\textbf{Student:} CF$_4$ brings four fluorine atoms into the chamber and GeF$_4$ carries four away. Does that count alone limit how fast germanium can be etched?

\textbf{Lecturer:} It does, under stated premises. Let $Q$ feed molecules enter per second, each with at most $m$ usable fluorine atoms, and let the feed be the sole fluorine source. Net removal of one film atom consumes $q$ fluorine atoms. The film has atom density $n_s$ and exposed area $A$, and $R$ is its net thickness loss per second, averaged over $A$. Let $G$ be the number of usable fluorine atoms in the chamber, free or still bound in feed molecules. Then
\begin{equation}
\frac{dG}{dt}=mQ-q\,n_sA\,R-L,\qquad L\ge 0,
\end{equation}
where $L$ counts the usable atoms lost per second without etching. In steady state $dG/dt=0$, so
\begin{equation}
R=\frac{mQ-L}{q\,n_sA}\le R_{\max}=\frac{mQ}{q\,n_sA}.
\end{equation}

\textbf{Student:} An inequality can hide a lot. Show me a chamber in which I can see where the missing rate went.

\textbf{Lecturer:} Take two well-mixed gas populations: $X$ intact CF$_4$ molecules and $N$ free fluorine atoms. In the model, one dissociation event, with rate constant $k_d$, frees all $m$ = 4 fluorine atoms, and the carbon leaves in a fluorine-free form. The pump removes both populations with rate constant $k_p$. The film consumes $k_sN$ fluorine atoms per second, with $k_s=\kappa A$, and forms GeF$_4$, so $q$ = 4. The GeF$_4$ is pumped away unbroken. The steady state obeys
\begin{equation}
0=Q-(k_d+k_p)X,\qquad 0=m k_dX-(k_s+k_p)N .
\end{equation}
The first equation gives $X=Q/(k_d+k_p)$. The second then gives $N=mk_dX/(k_s+k_p)$. Since $q\,n_sAR=k_sN$,
\begin{equation}
R=R_{\max}\,\frac{k_d}{k_d+k_p}\,\frac{k_s}{k_s+k_p}.
\end{equation}
For positive rate constants both fractions are below one. The first is the chance that a CF$_4$ molecule dissociates before it is pumped away; the second is the chance that a free fluorine atom etches before it is pumped away.

\textbf{Student:} And the general loss $L$?

\textbf{Lecturer:} Here it is the usable fluorine that reaches the pump:
\begin{equation}
L=k_p(mX+N),\qquad R_{\max}-R=\frac{k_p(mX+N)}{q\,n_sA}.
\end{equation}
The model therefore satisfies the general balance term by term. At fixed $Q$, $k_d$ and $k_s$, the limit $k_p\to0^+$ sends $L$ to zero and $R$ to $R_{\max}$, so no smaller bound can hold for all chambers covered by the premises.

\textbf{Student:} Put numbers in.

\textbf{Lecturer:} Let $Q$ be 10¹⁹ s$^{-1}$ and $A$ be 300 cm$^2$. The model film has an assumed atom density of 4.4 × 10²² cm$^{-3}$. The assumed rate parameters are $k_d$ = 3 s$^{-1}$, $k_p$ = 1 s$^{-1}$ and $\kappa$ = 0.02 cm$^{-2}$ s$^{-1}$, which make $k_s$ = 6 s$^{-1}$. The results are

\begin{center}
\begin{tabular}{ll}
Quantity & Model value \\
\hline
Ceiling $R_{\max}$ & 7.58 nm/s \\
Rate $R$ & 4.87 nm/s \\
Fluorine share spent on etching & 0.643 \\
Share pumped away in CF$_4$ & 0.250 \\
Share pumped away as free F & 0.107
\end{tabular}
\end{center}

The three shares add up to one.

\textbf{Student:} Suppose I expose twice the area. There is more film to react with, so shouldn't more germanium come off?

\textbf{Lecturer:} More atoms come off in total, but the thickness rate falls. With $k_s=\kappa A$,
\begin{equation}
R(A)=\frac{mQ}{q\,n_s}\,\frac{k_d}{k_d+k_p}\,\frac{\kappa}{\kappa A+k_p},
\qquad
\frac{R(A')}{R(A)}=\frac{\kappa A+k_p}{\kappa A'+k_p}.
\end{equation}
For an area $A'$ twice as large as $A$, the ratio is 0.538 here. Total removal is proportional to $A\,R(A)$, so it changes by a factor of 1.08. The ceiling itself falls by exactly one half, because the same feed is spread over twice the area.

\textbf{Student:} You let carbon leave without fluorine. What if every carbon atom leaves as CF$_2$?

\textbf{Lecturer:} Each feed molecule then keeps two fluorine atoms, so $m$ = 2. At the same $Q$, $A$ and $n_s$ the ceiling drops to 3.79 nm/s. The number $m$ counts usable atoms, which can be fewer than the atoms in the formula of the feed gas.

\textbf{Student:} Then let the plasma break up GeF$_4$ and use its fluorine again. Doesn't that beat the count?

\textbf{Lecturer:} Follow the germanium as well. If it returns to the film, each breakup gives back four fluorine atoms and also one film atom. The net cost remains four fluorine atoms per germanium atom removed, and the bound on the net rate stands. If the germanium stays on a wall without fluorine, its removal has no net fluorine cost. That violates the premise of $q$ atoms per removal, so the bound with $q$ = 4 no longer follows.

\textbf{Student:} Could one part of the wafer still etch faster than $R_{\max}$?

\textbf{Lecturer:} Yes, since the balance fixes the area average. Let half the film area take an assumed share $w$ = 0.9 of the fluorine consumed, with total consumption unchanged. The rate on that half is
\begin{equation}
R_{\mathrm{half}}=\frac{w\,q\,n_sAR}{q\,n_s(A/2)},
\end{equation}
or 8.77 nm/s. This lies above the ceiling, while the average over the whole film remains at 4.87 nm/s.

\textbf{Student:} My last attempt is in time. I fill the chamber with CF$_4$ first and then switch on the plasma.

\textbf{Lecturer:} Without dissociation, feed and pump give $X(0)=Q/k_p$ and $N(0)=0$. Start dissociation at $t=0$, and write $a=k_d+k_p$ and $b=k_s+k_p$, with $a\ne b$. Solving $\dot X=Q-aX$ and then $\dot N=mk_dX-bN$ gives
\begin{equation}
X(t)=\frac{Q}{a}\left(1+\frac{k_d}{k_p}e^{-at}\right),
\end{equation}
\begin{equation}
\frac{R(t)}{R_{\max}}=\frac{k_sk_d}{a}\left[\frac{1-e^{-bt}}{b}+\frac{k_d}{k_p}\,\frac{e^{-at}-e^{-bt}}{b-a}\right].
\end{equation}
At $t$ = 0.2 s the ratio is 1.40, so the instantaneous rate exceeds the steady ceiling.

Time $t$ runs along the horizontal axis of the plot, which shows $R(t)/R_{\max}$ for the prefilled chamber at fixed $k_d$ = 3 s$^{-1}$, $k_p$ = 1 s$^{-1}$ and $k_s$ = 6 s$^{-1}$. The ratio climbs from zero to a peak above the ceiling, then drops below it and settles at the steady value 0.643.

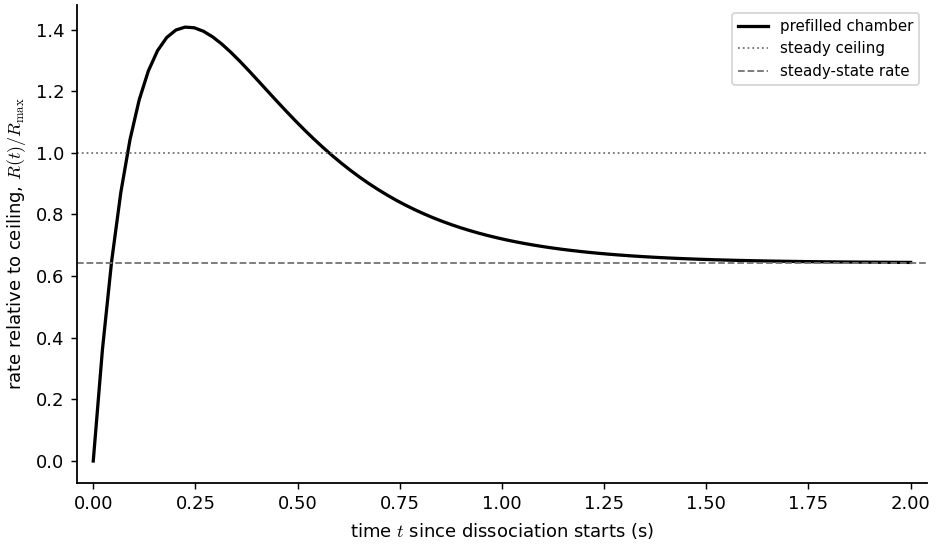

\textbf{Student:} So I win?

\textbf{Lecturer:} For a moment, by spending stored fluorine. Integrate the general balance from $0$ to $t$ and use $L\ge0$ and $G(t)\ge0$. The time-averaged rate obeys
\begin{equation}
\overline{R}\le R_{\max}+\frac{G(0)}{q\,n_sA\,t}.
\end{equation}
For your filled chamber $G(0)=mQ/k_p$, so the right side is $R_{\max}[1+1/(k_pt)]$. The allowance for stored gas vanishes as $t\to\infty$, and the feed-supply ceiling
\begin{equation}
\overline{R}\le\frac{mQ}{q\,n_sA}
\end{equation}
remains as the long-time bound.